Quenching of orbital angular momentum and the g tensor of an orbital singlet

Problem

(a) Prove that a time-odd Hermitian operator has zero expectation value in a nondegenerate level of a Hamiltonian that is invariant under time reversal.
(b) Deduce that ⟨L⟩ and the first-order spin-orbit energy vanish in an orbital singlet.
(c) Derive the g tensor of the singlet in second-order perturbation theory.
(d) Evaluate it for a model of Co²⁺ in the ⁴A₂ state at the tetrahedral site of ZnO.

Conventions and premises

Angular momenta are measured in units of ħ. The indexes a and b run over three Cartesian directions. The Bohr magneton μB and the free-electron factor ge = 2.0023 are both taken positive. The scalar product ⟨φ|ψ⟩ is antilinear in φ. In a right-handed frame X, Y, Z, with L₊ = L_X + iL_Y and L₋ = L_X − iL_Y, the orbital basis states u_m obey

L_Z u_m = m u_m,  L± u_m = √[L(L+1) − m(m±1)] u_(m±1).

P1. The nuclei are fixed, and the electrons are confined to one Russell–Saunders term with quantum numbers L and S. The state space is the product of an orbital space of dimension 2L+1 and a spin space of dimension 2S+1.

P2. The unperturbed Hamiltonian H₀, which contains the electrostatic crystal field, acts on the orbital factor alone and is invariant under time reversal.

P3. The lowest eigenvalue E₀ of H₀ is nondegenerate in the orbital space. Its normalised eigenvector |0⟩ is the orbital singlet. The other orthonormal eigenvectors |n⟩ have energies E_n > E₀ and may be degenerate among themselves.

P4. The perturbation consists of the spin-orbit coupling, with a real constant λ, and the Zeeman energy in a uniform magnetic field B:

V = λ L·S + μB B·(L + ge S).  (1)

Its matrix elements are small compared with every gap E_n − E₀, and energies are calculated to second order in V.

Part (a). The theorem

Step 1. A nondegenerate state is its own time reverse.

Time reversal is represented by an antiunitary operator Θ. This means that Θ conjugates numerical coefficients and that, for any two vectors,

⟨Θφ|Θψ⟩ = ⟨φ|ψ⟩*.  (2)

An operator A is called time-odd if ΘAΘ⁻¹ = −A.

Let H commute with Θ, and let ψ be a normalised eigenvector of H whose eigenvalue E is nondegenerate. Since E is real,

H Θψ = Θ Hψ = E Θψ.

Thus Θψ belongs to the same eigenvalue, and by (2) it is normalised. The eigenspace has dimension one, so that

Θψ = exp(iα) ψ  (3)

with some real α.

Step 2. The expectation value equals its own negative.

Let A be Hermitian and time-odd. Use in turn (2), the relation ΘA = −AΘ, and (3), whose phase cancels between bra and ket:

⟨ψ|Aψ⟩* = ⟨Θψ|ΘAψ⟩ = −⟨Θψ|AΘψ⟩ = −⟨ψ|Aψ⟩.

The expectation value is therefore purely imaginary or zero. It is also real, because A is Hermitian. Hence

⟨ψ|A|ψ⟩ = 0.  (4)

No spatial symmetry has entered the proof.

Step 3. The theorem is to be applied in the orbital space.

Applying Θ to (3) once more gives Θ²ψ = exp(−iα) exp(iα) ψ = ψ. A nondegenerate level therefore requires Θ² = +1 on that level. Time reversal of orbit and spin together has the square (−1)^(2S). For half-integer S every level of a Hamiltonian that commutes with it is consequently degenerate, which is Kramers' theorem.

In the product space the ground level of H₀ has the degeneracy 2S+1, so for S > 0 equation (4) places no restriction on the spin. By P2, however, H₀ is also a Hamiltonian in the orbital space by itself, and by P3 its ground level is nondegenerate there. The theorem is applied in that space.

Part (b). Quenching

Step 4. The orbital angular momentum is time-odd.

On orbital states time reversal is complex conjugation, denoted by K. With the phases of the spherical harmonics it acts on the basis as

K u_m = (−1)^m u_(−m),

and K² = +1 because m is an integer. The action of L_Z and L± on the basis gives

K L_Z u_m = m (−1)^m u_(−m) = −L_Z K u_m,

K L₊ u_m = (−1)^(m+1) √[L(L+1) − m(m+1)] u_(−m−1) = −L₋ K u_m,

and in the same way K L₋ = −L₊ K. Now L_X = (L₊ + L₋)/2 and L_Y = (L₊ − L₋)/(2i), and K changes i into −i. For all three components, therefore,

K L_a K⁻¹ = −L_a.  (5)

Step 5. The mean orbital angular momentum vanishes.

Each L_a is Hermitian and, by (5), time-odd. H₀ commutes with K, and |0⟩ is nondegenerate. Equation (4) with Θ = K gives

⟨0|L_a|0⟩ = 0  for every a.  (6)

This is the quenching of the orbital angular momentum. The square of the angular momentum keeps the value L(L+1) of the term. Inserting a complete set of states in its expectation value and using (6) gives the sum rule

Σ_a Σ_(n≠0) |⟨n|L_a|0⟩|² = L(L+1).  (7)

The whole of L(L+1) is thus carried by matrix elements between the singlet and the excited states.

Step 6. The first-order spin-orbit energy vanishes.

The ground level is spanned by the products |0⟩χ, where χ is any spin state. Between two such products,

⟨0, χ′| λ L·S |0, χ⟩ = λ Σ_a ⟨0|L_a|0⟩ ⟨χ′|S_a|χ⟩ = 0.  (8)

The entire spin-orbit matrix within the level is zero, so this coupling neither shifts nor splits the level in first order. The orbital Zeeman term μB B·L drops out for the same reason. What remains of (1) in first order is the spin operator

H₁ = ge μB B·S,  (9)

which describes a free spin with the isotropic factor ge.

Part (c). The g tensor

Step 7. The effective Hamiltonian in second order.

Let P = |0⟩⟨0| and Q = 1 − P, both acting as the identity on the spin, and let H = H₀ + V. Projecting HΨ = EΨ with P and with Q gives

(E − E₀) PΨ = PVP Ψ + PVQ Ψ,

(E − QHQ) QΨ = QVP Ψ.

Solve the second equation for QΨ and insert the result in the first:

(E − E₀) PΨ = [PVP + PVQ (E − QHQ)⁻¹ QVP] PΨ.

The second term in the bracket already contains two factors V. To second order, E may therefore be replaced by E₀ and H by H₀ in the inverse, which then becomes −R, with

R = Σ_(n≠0) |n⟩⟨n| / (E_n − E₀).

The energies, measured from E₀, are the eigenvalues of an operator in the spin space:

H_eff = PVP − PVRVP.  (10)

Its first term is (9). To evaluate the second, collect the terms of (1) that contain L:

V = Σ_a L_a W_a + ge μB B·S,  W_a = λ S_a + μB B_a.

The spin Zeeman term does not connect |0⟩ with |n⟩, since these states are orthogonal. Hence ⟨n|V|0⟩ = Σ_b ⟨n|L_b|0⟩ W_b, and

H_eff = ge μB B·S − Σ_ab Λ_ab W_a W_b,  (11)

where

Λ_ab = ⟨0|L_a R L_b|0⟩ = Σ_(n≠0) ⟨0|L_a|n⟩⟨n|L_b|0⟩ / (E_n − E₀).  (12)

The order of W_a and W_b in (11) is kept, because the spin components do not commute.

Step 8. The tensor Λ is real, symmetric and positive semidefinite.

R is a real function of H₀ and so commutes with K. The product L_a R L_b contains two time-odd factors and therefore commutes with K as well. Equations (2) and (3) then give

Λ_ab* = ⟨K0|K L_a R L_b 0⟩ = ⟨K0|L_a R L_b K0⟩ = Λ_ab.

The Hermiticity of L_a, L_b and R gives Λ_ab* = Λ_ba. Together these relations show that Λ is real and symmetric. Finally, for any real vector v,

Σ_ab v_a Λ_ab v_b = Σ_(n≠0) |⟨n|v·L|0⟩|² / (E_n − E₀) ≥ 0,

since every denominator is positive. Λ thus has three orthogonal principal axes, with principal values that are not negative.

Step 9. Reading off g.

Multiply out the product in (11):

W_a W_b = λ² S_a S_b + λ μB (S_a B_b + B_a S_b) + μB² B_a B_b.

Because Λ is symmetric, the two mixed terms contribute equally to the sum, which produces a factor 2. The result is the spin Hamiltonian

H_eff = μB Σ_ab B_a g_ab S_b − λ² Σ_ab Λ_ab S_a S_b − μB² Σ_ab Λ_ab B_a B_b,  (13)

with

g_ab = ge δ_ab − 2λ Λ_ab.  (14)

Equations (13) and (14) hold under P1 to P4. The second term of (13) is independent of the field and gives the zero-field splitting. The third is independent of the spin and shifts all 2S+1 states equally. By Step 8, g is symmetric and has the principal axes of Λ. Its principal values are at most ge if λ > 0 and at least ge if λ < 0.

Step 10. The g shift is the orbital moment restored by the perturbation.

By Step 7 the perturbed state is, to first order,

Ψ = |0⟩χ − Σ_b (R L_b|0⟩)(W_b χ).

In the expectation value of L_a the term of zeroth order vanishes by (6). The two cross terms give

⟨L_a⟩ = −Σ_b (Λ_ab + Λ_ba) ⟨W_b⟩ = −2 Σ_b Λ_ab (λ⟨S_b⟩ + μB B_b),  (15)

where the spin averages are taken in χ. At B = 0 it follows that ⟨L_a + ge S_a⟩ = Σ_b g_ab ⟨S_b⟩, in agreement with (14).

Part (d). Co²⁺ at a tetrahedral site

Step 11. The term and its spin-orbit constant.

Take the configuration 3d⁷ in its Hund's-rule term, with the one-electron coupling ζ Σ_i l_i·s_i and an assumed constant ζ > 0. The state with the largest orbital and spin projections is a single determinant. It has five electrons of spin up, whose orbital projections add to zero, and two of spin down, with orbital projections 2 and 1. Hence L = 3 and S = 3/2, and the term is ⁴F.

By the Wigner–Eckart theorem the coupling equals λ L·S within the term. Equating the two expectation values in this determinant gives

λ · 3 · (3/2) = ζ · (−1/2) · (2 + 1),  so that  λ = −ζ/3.  (16)

The constant λ is negative, so the principal g values are at least ge.

Step 12. The model field.

Let X, Y, Z be the twofold axes of a regular tetrahedron of neighbours. Let z point along the threefold axis (1, 1, 1)/√3, with x and y perpendicular to it. The model is defined by

H₀ = H_T + τU,

H_T = (Δ/30)(C − 48),  C = L_X⁴ + L_Y⁴ + L_Z⁴,  U = L_z² − 4.  (17)

H_T has tetrahedral symmetry, and τU is an axial field that leaves a threefold axis along z. The assumed parameters Δ and τ are real, with Δ > 0 and |τ| small compared with Δ. Both terms are even in L and have real coefficients, so by (5) they commute with K, as P2 requires.

Step 13. The levels of the regular tetrahedron.

In terms of ladder operators, L_X⁴ + L_Y⁴ is (L₊⁴ + L₋⁴)/8 plus one eighth of the sum of the six orderings of two factors L₊ and two factors L₋. For L = 3 the diagonal elements of C are then 102, 87, 63 and 93 for |m| = 0, 1, 2 and 3. The off-diagonal elements connect values of m that differ by 4. They are 15 between m = 2 and −2, and 3√15 between m = 3 and −1 and between m = −3 and 1. The matrix separates into blocks:

m = 0: eigenvalue 102.
m = 2, −2: eigenvalues 63 ± 15, that is, 78 and 48.
m = 3, −1, and likewise m = −3, 1: eigenvalues 90 ± √(9 + 135), that is, 102 and 78.

H_T therefore has a singlet at 0, a triplet at Δ and a triplet at 9Δ/5. The singlet is

|A⟩ = (u₂ − u₋₂)/√2.

Under rotations it transforms like the function XYZ. It is unchanged by half turns about X, Y and Z and by the threefold rotations, and it changes sign under a quarter turn about Z. It belongs to the representation A₂, and with S = 3/2 it forms the level ⁴A₂. Premise P3 is satisfied.

Step 14. The tensor Λ for τ = 0.

Acting with L_Z gives

L_Z|A⟩ = 2 (u₂ + u₋₂)/√2,

a vector of norm 2 in the level at Δ. The threefold rotation permutes X, Y, Z and preserves both H_T and |A⟩, so L_X|A⟩ and L_Y|A⟩ also have norm 2 and lie in that level.

The three vectors are orthogonal. A half turn about Z reverses L_X and preserves L_Z and |A⟩, whence ⟨A|L_X L_Z|A⟩ = 0, and the other pairs follow by permutation. As L transforms like T₁, the vectors span A₂ × T₁ = T₂. The level at 9Δ/5 is the remaining part T₁ of the decomposition of L = 3 into A₂ + T₁ + T₂.

The three squared norms add to 12 = L(L+1), which exhausts the sum rule (7). Equations (12) and (14) become

Λ_ab = (4/Δ) δ_ab,  g = ge − 8λ/Δ.  (18)

The second term of (13) is now proportional to S(S+1), so the spin quartet is not split at zero field.

Step 15. The tensor Λ to first order in τ.

A symmetric tensor with a threefold axis is axial. Write Λ_zz = Λ∥ and Λ_xx = Λ_yy = Λ⊥.

Since |A⟩ is unchanged by a rotation through 2π/3 about z, it is composed of eigenvectors of L_z with the eigenvalues 0 and ±3. On these L_z³ = 9L_z. The normalised T₂ state |p⟩ = L_z|A⟩/2 therefore obeys U|p⟩ = 5|p⟩, and it is an eigenstate of H₀ with the energy Δ + 5τ.

Next, ⟨A|U|A⟩ = 4 − 4 = 0, so E₀ has no term of first order in τ. Also ⟨p|U|A⟩ = 5⟨p|A⟩ = 0. The vector U|A⟩ is invariant under the threefold rotation, and the invariant vectors of the T₂ level are the multiples of |p⟩. Being orthogonal to both |A⟩ and |p⟩, the vector U|A⟩ lies wholly in the T₁ level at 9Δ/5. First-order perturbation theory gives

|0⟩ = |A⟩ − [5τ/(9Δ)] U|A⟩.

Because L_z commutes with U, we have L_z U|A⟩ = 2U|p⟩ = 10|p⟩, and so

L_z|0⟩ = 2 [1 − 25τ/(9Δ)] |p⟩.

A single term contributes to (12). To first order in τ,

Λ∥ = 4 [1 − 25τ/(9Δ)]² / (Δ + 5τ) = (4/Δ) [1 − 95τ/(9Δ)].  (19)

To find Λ⊥, consider the trace of Λ. The four threefold axes of the tetrahedron are equivalent, so an axial field along any of them changes the trace by the same amount. In first order this change is linear in the added field. The four operators U belonging to the four axes add up to (4/3)L(L+1) − 16 = 0. The four equal changes therefore add up to zero, and each vanishes. Thus Λ∥ + 2Λ⊥ = 12/Δ to first order, and

Λ⊥ = (4/Δ) [1 + 95τ/(18Δ)].  (20)

Step 16. The axial spin Hamiltonian.

Insert the axial tensor in (13), use S_x² + S_y² = S(S+1) − S_z², and omit the terms that shift all four states equally:

H_eff = μB [g∥ B_z S_z + g⊥ (B_x S_x + B_y S_y)] + D S_z²,

g∥ = ge − 2λΛ∥,  g⊥ = ge − 2λΛ⊥,  (21)

D = −λ² (Λ∥ − Λ⊥) = (λ/2)(g∥ − g⊥) = 190 λ²τ/(3Δ²).  (22)

Let M be the eigenvalue of S_z. At zero field the quartet forms two Kramers doublets, with M = ±3/2 lying 2D above M = ±1/2. A field along z splits the doublet M = ±1/2 by g∥ μB B. The matrix element of S_x between its two states is 1, so a field along x with μB B small compared with |D| splits it by 2g⊥ μB B.

Step 17. Numerical illustration for ZnO.

In the wurtzite structure the four oxygen neighbours of a cation site form a tetrahedron with basal edge a₀ and height c₀/2, whose threefold axis z is the c axis. A regular tetrahedron requires c₀/a₀ = √(8/3) = 1.633. The compiled room-temperature lattice constants of ZnO, a₀ = 3.25 Å and c₀ = 5.207 Å (arXiv:1206.3780), give c₀/a₀ = 1.602. The tetrahedron is thus not regular, and the axial term of (17) is retained.

Take the assumed model parameters Δ = 500 meV, τ = 5 meV and ζ = 50 meV. The results below are those of this model. Equation (16) gives λ = −16.7 meV, and the expansion parameters are |λ|/Δ = 0.033 and τ/Δ = 0.010.

In the unperturbed singlet the orbital angular momentum is quenched, so in first order the spin-orbit energy is zero and g = ge. In second order the tetrahedral field by itself gives, from (18),

Λ = 8 eV⁻¹,  g = 2.269.

With the axial field included, (19) to (22) give

Λ∥ = 7.16 eV⁻¹,  Λ⊥ = 8.42 eV⁻¹,

g∥ = 2.241,  g⊥ = 2.283,  2D = 0.704 meV.

Both g values exceed ge, as a negative λ requires. D is positive, so the doublet M = ±1/2 lies lowest. In its state M = 1/2 at zero field, (15) gives the restored orbital angular momentum ⟨L_z⟩ = −λΛ∥ = 0.119, in units of ħ.

As a check, diagonalise H₀ + V numerically in all 28 states of the ⁴F term, with no expansion in λ or τ. At zero field the two lowest doublets are separated by 0.629 meV. The splittings of the lower doublet in a field of 0.001 T, along z and perpendicular to z, correspond to g∥ = 2.224 and g⊥ = 2.267. Both agree with the g values from (21) to within 2 percent.

The spin-orbit constant ζ is varied in the figure at fixed Δ = 500 meV and τ = 5 meV, and g∥ and g⊥ from (21) are compared with the diagonalisation in all 28 states in a field of 0.001 T. For small ζ all four curves approach ge, the value for a quenched orbital angular momentum, and they rise as the coupling restores an orbital moment, with g⊥ above g∥. The second-order values are linear in ζ, and the numerical ones fall increasingly below them as ζ grows.

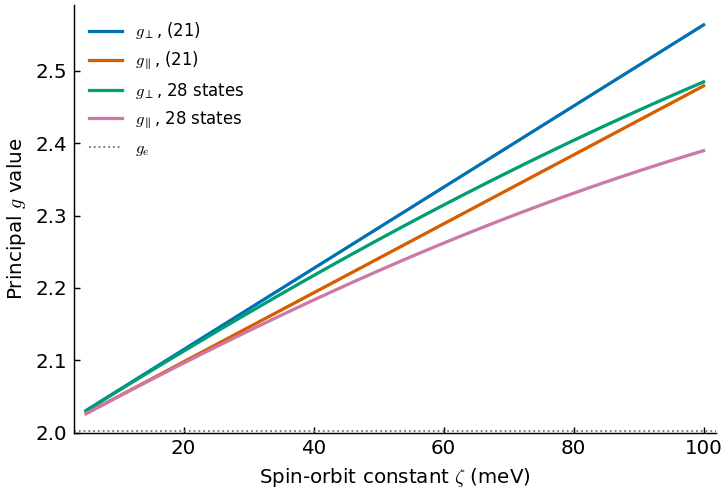

